Surface roughness on Si(110): what changes the matrix element?

Setting
- Electrons fill z > 0; a barrier of height V₀ fills z < 0. Envelopes ψ_i(z) are real and normalised, taken at the valley minimum. Barrier and silicon share the normal mass m_z.
- V(z) is the electron's potential energy in silicon, with V(0) = 0. It stays fixed when the interface moves to z = Δ; Δ > 0 points into silicon.
- The four valleys along [100] and [010] have m_z = 2m_l m_t/(m_l + m_t). The two along [001] have m_z = m_t.
- Start: one subband occupied, that of the fourfold valleys. N_s is the electron density and N_dep the depletion charge density, both per area, the latter lying beyond the layer. V is the Hartree potential, without image or exchange-correlation terms.

Result
1. To first order in Δ, the displaced barrier gives M_ij = V₀Δψ_i(0)ψ_j(0).
2. In the barrier ψ_i ∝ exp(κ_i z), so ψ_i(0) = ψ_i'(0)/κ_i, with κ_i² = 2m_z(V₀ − E_i)/ħ². For V₀ → ∞:
   M_ij = Δ(ħ²/2m_z)ψ_i'(0)ψ_j'(0).
3. Multiply the hard-wall Schrödinger equation by ψ_i' and integrate over z > 0:
   (ħ²/2m_z)ψ_i'(0)² = ⟨dV/dz⟩_i, so M_ii = Δ⟨dV/dz⟩_i.
4. Let P(z) be the fraction of electrons between 0 and z. Gauss's law gives dV/dz = e²[N_dep + N_s(1 − P)]/ε_s. Since ∫P'(1 − P)dz = 1/2:
   M = Δe²(N_dep + N_s/2)/ε_s.
5. Write M = ΔeF_eff with F_eff = e(N_dep + ηN_s)/ε_s. Then η = 1/2 for this unscreened element.

Question
Take N_dep = 10¹² cm⁻², N_s = 2 × 10¹² cm⁻², Δ = 0.2 nm and ε_s/ε₀ = 11.7 (300 K; Ioffe Institute). How does M respond to each change below, all else fixed?
a) N_s grows by δN = 5 × 10¹¹ cm⁻².
b) N_dep grows by the same δN.
c) δN passes from N_dep to N_s.
d) All electrons move to the lowest subband of the twofold valleys.
e) Δ changes sign.

Reasoning first
a) M rises. The field at the interface grows by eδN/ε_s, but the electrons nearer the interface screen those deeper in from it, so the mean field on the electrons grows by half as much.
b) M rises twice as much: the whole layer feels the full added field.
c) M falls, although the field at the interface, e(N_dep + N_s)/ε_s, is unchanged. The gain of (a) is half the loss from N_dep.
d) M stays. The factor 1/m_z grows, but the wall must still balance the same mean force, so ψ'(0)² shrinks in proportion to m_z.
e) M changes sign; |M|² stays.

Adding δN to N_s raises the field at the interface as much as adding it to N_dep, but the first gain fades to zero across the layer while the second persists; passing δN from N_dep to N_s leaves the interface field alone and lowers the field deeper in. The plot shows Δ dV/dz against P for these changes and the start, with Δ = 0.2 nm, ε_s/ε₀ = 11.7, δN = 5 × 10¹¹ cm⁻² and starting densities N_dep = 10¹² cm⁻² and N_s = 2 × 10¹² cm⁻². Equal steps in P hold equal numbers of electrons, so the height of each straight line at P = 1/2 is its M.

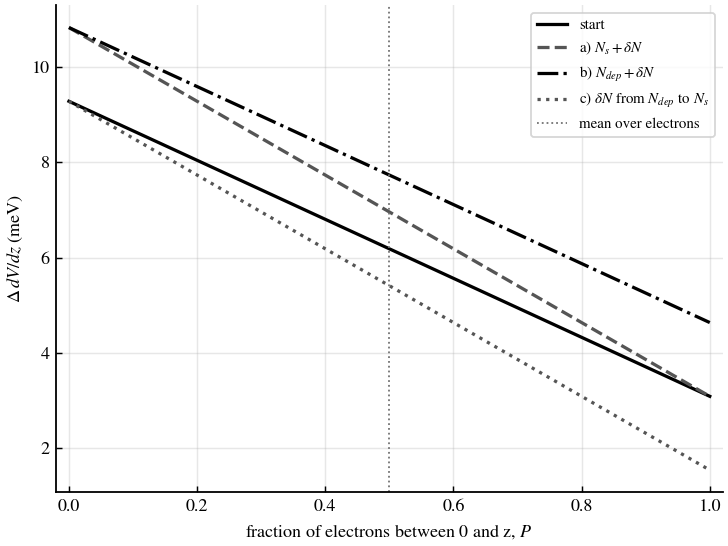

Calculation
Start: M = 6.19 meV.
a) δM/M = (δN/2)/(N_dep + N_s/2) = +12.5 %.
b) δM/M = δN/(N_dep + N_s/2) = +25.0 %. By the golden rule, a rate proportional to |M|² grows by the factor 1.56.
c) δM/M = −(δN/2)/(N_dep + N_s/2) = −12.5 %.
d) With assumed masses m_l = 0.9 m_e and m_t = 0.2 m_e, m_z goes from 0.327 m_e to 0.200 m_e. ψ'(0)² is multiplied by 0.611, ħ²/2m_z by 1.64; the product is 1, so δM = 0.
e) M = −6.19 meV.